\section{Spin--orbit coupling and the Renner splitting of a $\Pi$ state}

The Renner splitting of a degenerate state of a linear molecule is derived on the assumption that the Hamiltonian does not act on the electron spin. For a $^2\Pi$ state with a constant spin--orbit term $AL_zS_z$, the step that changes is the one that makes the two diagonal elements of the potential matrix equal.

\subsection{Where the assumption enters}

Consider a linear molecule Y--X--Y along the $z$ axis, with its stretching coordinates frozen and without end-over-end rotation. The bend is the displacement $(x,y)=(r\cos\varphi,r\sin\varphi)$ of X from the midpoint of the two Y atoms. For small displacements its mass is $\mu=2m_Xm_Y/(m_X+2m_Y)$. Angular momenta about $z$ are measured in units of $\hbar$: the vibrational one is $l=-i\,\partial/\partial\varphi$, and the electronic one, $L_z$, has the signed eigenvalue $\Lambda$. We restrict the electronic space to one pair $|\pm\Lambda\rangle$, taken as a diabatic basis on which the nuclear kinetic energy does not act. Then $H=-(\hbar^2/2\mu)\nabla^2+V$, where $V$ is a Hermitian $2\times2$ matrix whose elements we take to be power series in $x$ and $y$.

A rotation of electrons and nuclei together about $z$ leaves $H$ unchanged, so
\begin{equation}
K=\Lambda+l
\end{equation}
is conserved. The condition $[L_z+l,V]=0$ makes the diagonal elements of $V$ independent of $\varphi$ and requires $\langle\Lambda|V|{-\Lambda}\rangle\propto e^{-2i\Lambda\varphi}$. For $\Lambda>0$, a monomial $(x+iy)^p(x-iy)^q=r^{p+q}e^{i(p-q)\varphi}$ has this dependence when $q=p+2\Lambda$. The lowest direct coupling has $p=0$ and is of order $r^{2\Lambda}$.

Reflection in the $xz$ plane sends $\varphi$ to $-\varphi$ and, with a suitable choice of phases, exchanges $|\Lambda\rangle$ and $|{-\Lambda}\rangle$. \emph{If the spin plays no part}, this symmetry makes the two diagonal elements equal and the coefficient of the coupling real. For a $\Pi$ state, in the basis $|{+1}\rangle,|{-1}\rangle$ and through second order in $r$,
\begin{equation}
V=\frac{kr^2}{2}
\begin{pmatrix}1&\epsilon\,e^{-2i\varphi}\\ \epsilon\,e^{2i\varphi}&1\end{pmatrix},
\label{eq:rt-free}
\end{equation}
which defines the mean force constant $k$ and the Renner parameter $\epsilon$, both taken to be nonzero. The eigenvectors and eigenvalues are
\begin{equation}
\chi_\pm=\frac{e^{-i\varphi}|{+1}\rangle\pm e^{i\varphi}|{-1}\rangle}{\sqrt2},
\qquad
V_\pm=\tfrac12k(1\pm\epsilon)r^2 .
\label{eq:rt-sheets}
\end{equation}
The sign of $\epsilon$ is fixed by the convention that $\chi_+$ is even under reflection in the plane of the bent molecule. With $\omega^2=k/\mu$, the curvatures of the two sheets give
\begin{equation}
\omega_\pm=\omega\sqrt{1\pm\epsilon},
\qquad
\epsilon=\frac{\omega_+^2-\omega_-^2}{\omega_+^2+\omega_-^2}.
\label{eq:rt-freq}
\end{equation}
We call a sheet linear if $r=0$ is a minimum and bent if it is a maximum; a bent sheet has $\omega_\pm^2<0$. The signs of $k(1\pm\epsilon)$ give three cases. Both sheets are linear for $k>0$ and $|\epsilon|<1$. One is linear and one bent for $|\epsilon|>1$, with either sign of $k$. Both are bent for $k<0$ and $|\epsilon|<1$.

In a doublet each state also carries a spin projection $\Sigma=\pm\frac12$ on $z$. The reflection reverses $\Sigma$ together with $\Lambda$, so it equates the diagonal element of $(\Lambda,\Sigma)$ with that of $(-\Lambda,-\Sigma)$. The Renner coupling, however, connects $(\Lambda,\Sigma)$ with $(-\Lambda,\Sigma)$. Symmetry therefore allows the two coupled states to differ in energy by a term proportional to $\Lambda\Sigma$, even at $r=0$.

\subsection{The sheets with spin--orbit coupling}

We add the operator $A\,\mathbf L\cdot\mathbf S$, restricted to the $^2\Pi$ state, with a constant energy $A$ that does not depend on $r$. All the other premises are kept. The components $L_x$ and $L_y$ change $\Lambda$ by one unit and have no elements within the pair $\Lambda=\pm1$, so the operator reduces to $AL_zS_z$. It commutes with $L_z+l$ and with $S_z$. Thus $K$ and $\Sigma$ are both conserved, and the argument for the order of the coupling is unchanged. For fixed $\Sigma$ the potential matrix is
\begin{equation}
V_\Sigma=
\begin{pmatrix}
\frac12kr^2+A\Sigma&\frac12k\epsilon r^2e^{-2i\varphi}\\[2pt]
\frac12k\epsilon r^2e^{2i\varphi}&\frac12kr^2-A\Sigma
\end{pmatrix}.
\label{eq:rt-so}
\end{equation}
Its eigenvalues are the same for both values of $\Sigma$:
\begin{equation}
U_s=\tfrac12kr^2+\frac s2\sqrt{A^2+k^2\epsilon^2r^4},
\label{eq:rt-U}
\end{equation}
where $s=+1$ labels the upper sheet and $s=-1$ the lower. The two terms under the root are equal at the radius
\begin{equation}
r_c=\sqrt{\frac{|A|}{|k\epsilon|}} .
\label{eq:rt-rc}
\end{equation}

For $r>r_c$ the binomial series in $A^2$ converges, and it begins
\begin{equation}
U_s=\tfrac12\bigl(k+s|k\epsilon|\bigr)r^2+s\,\frac{A^2}{4|k\epsilon|r^2}+\dots
\label{eq:rt-outer}
\end{equation}
The first term reproduces the sheets of Eq.~\eqref{eq:rt-sheets}, and the second is the first correction to them. There is no term linear in $A$, because $\chi_+$ and $\chi_-$ contain $\Lambda=+1$ and $\Lambda=-1$ with equal weights and so have $\langle L_z\rangle=0$. The correction is the second-order repulsion of two states with a coupling of magnitude $|A|/2$ and a gap $|k\epsilon|r^2$.

For $r<r_c$ that series diverges, and the convergent expansion is the one in $r^4$:
\begin{equation}
U_s=s\,\frac{|A|}{2}+\tfrac12kr^2+s\,\frac{k^2\epsilon^2r^4}{4|A|}+\dots
\label{eq:rt-inner}
\end{equation}
The sheets no longer touch at $r=0$ but are separated by $|A|$, and the Renner parameter first appears in the quartic term. Both sheets have the curvature $k$ at the origin. If these curvatures are inserted in the second of Eqs.~\eqref{eq:rt-freq}, the result is zero for any $A\neq0$: in the curvature, the limits $A\to0$ and $r\to0$ do not commute.

The fate of the three cases follows from the slope. With $u=r^2/r_c^2$,
\begin{equation}
\frac{dU_s}{dr}=r\left[k+s|k\epsilon|\,\frac{u}{\sqrt{1+u^2}}\right].
\label{eq:rt-slope}
\end{equation}
The factor $u/\sqrt{1+u^2}$ rises monotonically from 0 towards 1. For $|\epsilon|<1$ the bracket therefore has the sign of $k$ at every $r$. Two linear sheets remain linear and two bent sheets remain bent, whatever the size of $A$.

For $|\epsilon|>1$ the bracket changes sign on the sheet with $s=-\mathrm{sgn}\,k$, at $u=1/\sqrt{\epsilon^2-1}$. Substitution in Eq.~\eqref{eq:rt-U} gives the radius $r_b$ and the height of this stationary ring:
\begin{equation}
r_b^2=\frac{r_c^2}{\sqrt{\epsilon^2-1}},
\qquad
U_s(r_b)-U_s(0)=\mathrm{sgn}(k)\,\frac{|A|}{2}\left(1-\sqrt{1-\frac1{\epsilon^2}}\right).
\label{eq:rt-barrier}
\end{equation}
For $k>0$ the lower sheet, which was bent, acquires a local minimum at the linear geometry behind a barrier lower than $|A|/2$. For $k<0$ the upper sheet, which was linear, acquires a ring-shaped minimum less deep than $|A|/2$. The mixed case is thus the one that spin--orbit coupling alters in kind.

\subsection{The vibronic levels}

From here on let $k>0$ and $|\epsilon|<1$. At $A=0$ the frequencies $\omega_\pm$ have a direct meaning for the levels with $K=0$. A function $f(r)\chi_\pm$ has $K=0$, and both of its components have $l^2=1$, so the kinetic energy acts on them alike and does not mix $\chi_+$ with $\chi_-$. The function $f$ then obeys the radial equation of a two-dimensional oscillator with $|l|=1$ and frequency $\omega_\pm$, whose levels are
\begin{equation}
E_\pm=(v+1)\hbar\omega\sqrt{1\pm\epsilon},\qquad v=1,3,5,\dots
\label{eq:rt-K0}
\end{equation}

To include $A$ we use the states $|v,l\rangle$ of the oscillator with frequency $\omega$. They have the energy $(v+1)\hbar\omega$ and contain $n_\pm=(v\pm l)/2$ quanta of the two circular modes, with annihilation operators $a_\pm$. In terms of $r_0=\sqrt{\hbar/\mu\omega}$,
\begin{equation}
B=\frac{r}{r_0}\,e^{i\varphi}=a_+^\dagger+a_- ,
\end{equation}
and the lower left element of Eq.~\eqref{eq:rt-so} is $\frac12\epsilon\hbar\omega B^2$. At fixed $K$ it takes a state with $\Lambda=+1$, $l=K-1$ to states with $\Lambda=-1$, $l=K+1$. The three terms of $B^2=a_+^{\dagger2}+2a_+^\dagger a_-+a_-^2$ give
\begin{equation}
\begin{aligned}
\langle v+2,K+1|B^2|v,K-1\rangle&=\tfrac12\sqrt{(v+K+1)(v+K+3)},\\
\langle v,K+1|B^2|v,K-1\rangle&=\sqrt{(v+1)^2-K^2},\\
\langle v-2,K+1|B^2|v,K-1\rangle&=\tfrac12\sqrt{(v-K+1)(v-K-1)}.
\end{aligned}
\label{eq:rt-elements}
\end{equation}
By the reflection symmetry the levels $(K,\Sigma)$ and $(-K,-\Sigma)$ are degenerate, so it suffices to take $K\geq0$. We suppose that $|A|<2\hbar\omega$ and that $|\epsilon|(v+1)\hbar\omega$ is small compared with $2\hbar\omega-|A|$, the smallest gap between coupled states of different $v$. The elements that change $v$ can then be treated as a perturbation, which contributes from order $\epsilon^2$.

For $K\leq v-1$ both values of $\Lambda$ occur at the same $v$. Dropping the elements that change $v$ leaves a $2\times2$ matrix with the eigenvalues
\begin{equation}
E=(v+1)\hbar\omega\pm\tfrac12\sqrt{A^2+(\epsilon\hbar\omega)^2\bigl[(v+1)^2-K^2\bigr]} .
\label{eq:rt-pair}
\end{equation}
For $A=0$ and $K=0$ this agrees with Eq.~\eqref{eq:rt-K0} to first order in $\epsilon$. The lowest pair, $v=1$ and $K=0$, is split by
\begin{equation}
\Delta=\sqrt{A^2+4(\epsilon\hbar\omega)^2}
=2|\epsilon|\hbar\omega+\frac{A^2}{4|\epsilon|\hbar\omega}+\dots
\label{eq:rt-gap}
\end{equation}
As on the sheets, the first correction is quadratic in $A$. The series converges when
\begin{equation}
\eta=\frac{|A|}{2|\epsilon|\hbar\omega}=\frac{r_c^2}{2r_0^2}
\label{eq:rt-eta}
\end{equation}
is less than one, and its first correction is a fraction $\eta^2/2$ of the spin-free splitting. Since $2r_0^2$ is the mean of $r^2$ in the oscillator states with $v=1$, the parameter $\eta$ compares the crossover radius with the extent of the vibration. The spin-free splitting is recovered for $|A|\ll2|\epsilon|\hbar\omega$, which for small $\epsilon$ is a stronger condition than $|A|\ll\hbar\omega$.

For $K=v+1$ the state with $\Lambda=+1$ has no partner at the same $v$, because the partner would need $l=v+2$. This state has $\langle L_z\rangle=1$ at zeroth order, so its energy changes linearly with $A$. By Eq.~\eqref{eq:rt-elements} it couples to a single state, with $\Lambda=-1$ and $v+2$ quanta. The element is $\frac12\epsilon\hbar\omega\sqrt{K(K+1)}$ and the gap is $2(\hbar\omega-A\Sigma)$, so that through order $\epsilon^2$
\begin{equation}
E=K\hbar\omega+A\Sigma-\frac{(\epsilon\hbar\omega)^2K(K+1)}{8(\hbar\omega-A\Sigma)} .
\label{eq:rt-unique}
\end{equation}
The lowest level, $v=0$ and $K=1$, therefore splits into a doublet with the interval
\begin{equation}
\delta=E_{\Sigma=1/2}-E_{\Sigma=-1/2}
=A\left[1-\frac{\epsilon^2}{4-(A/\hbar\omega)^2}\right].
\label{eq:rt-delta}
\end{equation}
The Renner coupling makes $|\delta|$ smaller than $|A|$ by admixing the state of opposite $\Lambda$.

\subsection{Size of the correction in a model of BO$_2$}

We represent the $X\,{}^2\Pi_g$ state of BO$_2$ by a model with masses of 11 amu for boron and 16 amu for oxygen and with three assumed parameters: a bending wavenumber $\hbar\omega/hc=450$ cm$^{-1}$, a Renner parameter $\epsilon=-0.2$ and a spin--orbit constant $A/hc=-150$ cm$^{-1}$. The results below belong to this model. Energies are quoted as wavenumbers.

Without spin, Eq.~\eqref{eq:rt-freq} gives 402 cm$^{-1}$ for $\hbar\omega_+$ and 493 cm$^{-1}$ for $\hbar\omega_-$. Both sheets are linear, and by Eq.~\eqref{eq:rt-slope} they remain so when $A$ is included. The bending mass is 8.19 amu, the root-mean-square displacement in the oscillator ground state is $r_0=0.0957$~\AA, and the crossover radius is $r_c=0.124$~\AA. The ground-state density is proportional to $e^{-r^2/r_0^2}$, so the probability of finding $r<r_c$ is
\begin{equation}
P=1-e^{-r_c^2/r_0^2}=0.81 .
\end{equation}
Most of the ground state thus lies in the region where the expansion \eqref{eq:rt-outer} about the spin-free sheets diverges. At $r=r_0$ the gap between the sheets is 90 cm$^{-1}$ without spin--orbit coupling and 175 cm$^{-1}$ with it.

For the pair with $v=1$ and $K=0$ the expansion parameter is $\eta=0.83$, so the series \eqref{eq:rt-gap} converges. Its first correction adds 62.5 cm$^{-1}$ to a spin-free splitting of 180.0 cm$^{-1}$, or 35\%. The full square root adds 54.3 cm$^{-1}$, or 30\%.

How large can $|A|$ be before $\Delta$ ceases to measure the Renner coupling alone? The plot shows Eq.~\eqref{eq:rt-gap} against $|A|$ for $\hbar\omega/hc=450$ cm$^{-1}$ and $\epsilon=-0.2$: the full square root rises quadratically from the spin-free value and then bends towards the line $\Delta=|A|$, while the series cut off after $A^2$ overshoots it more and more. The model lies in the crossover, where neither limit is accurate, a little below the point $\eta=1$ at 180 cm$^{-1}$ beyond which the series diverges.

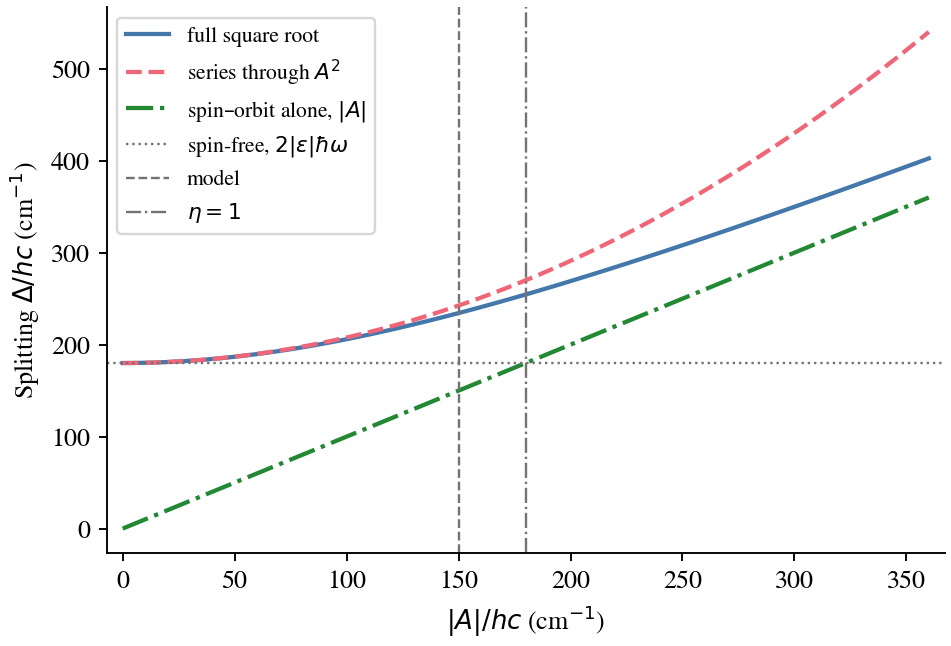

The effect of the terms of higher order in $\epsilon$ is found by diagonalising $H$ at fixed $K$ and $\Sigma$ with all three elements of Eq.~\eqref{eq:rt-elements}. With the 12 lowest oscillator states for each value of $\Lambda$, the intervals in cm$^{-1}$ are as follows.
\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{$A=0$} & \multicolumn{2}{c}{$A$ included}\\
Interval & formula & matrix & formula & matrix\\
\hline
$\Delta$, Eq.~\eqref{eq:rt-gap} & $180.0$ & $180.9$ & $234.3$ & $233.9$\\
$\delta$, Eq.~\eqref{eq:rt-delta} & $0$ & $0$ & $-148.5$ & $-148.4$\\
\hline
\end{tabular}
\end{center}
The formulas reproduce the nonzero matrix values to better than 1\%. The doublet interval of the lowest level, which vanishes in the spin-free treatment, falls short of $|A|$ in magnitude by 1.6 cm$^{-1}$.

The correction carries over to a Renner parameter deduced from the levels. If the matrix value of $\Delta$ is read with the spin-free relation $\Delta=2|\epsilon|\hbar\omega$, it gives $|\epsilon|=0.260$, which exceeds the value put into the model by 30\%. The parameter can instead be found from $\Delta$ and $\delta$ together. By Eq.~\eqref{eq:rt-elements}, each state of the pair with $v=1$ and $K=0$ couples to one state with $v=3$, and the element and the gaps $2\hbar\omega\mp A$ are those of Eq.~\eqref{eq:rt-unique} for $K=1$. The resulting second-order shifts replace $A$ by $\delta$ in Eq.~\eqref{eq:rt-gap}. Hence $\Delta^2=\delta^2+4(\epsilon\hbar\omega)^2$ through order $\epsilon^2$, and to leading order in $\epsilon$
\begin{equation}
|\epsilon|=\frac{\sqrt{\Delta^2-\delta^2}}{2\hbar\omega}.
\end{equation}
With the two matrix intervals this gives $|\epsilon|=0.201$, within 1\% of the model's value.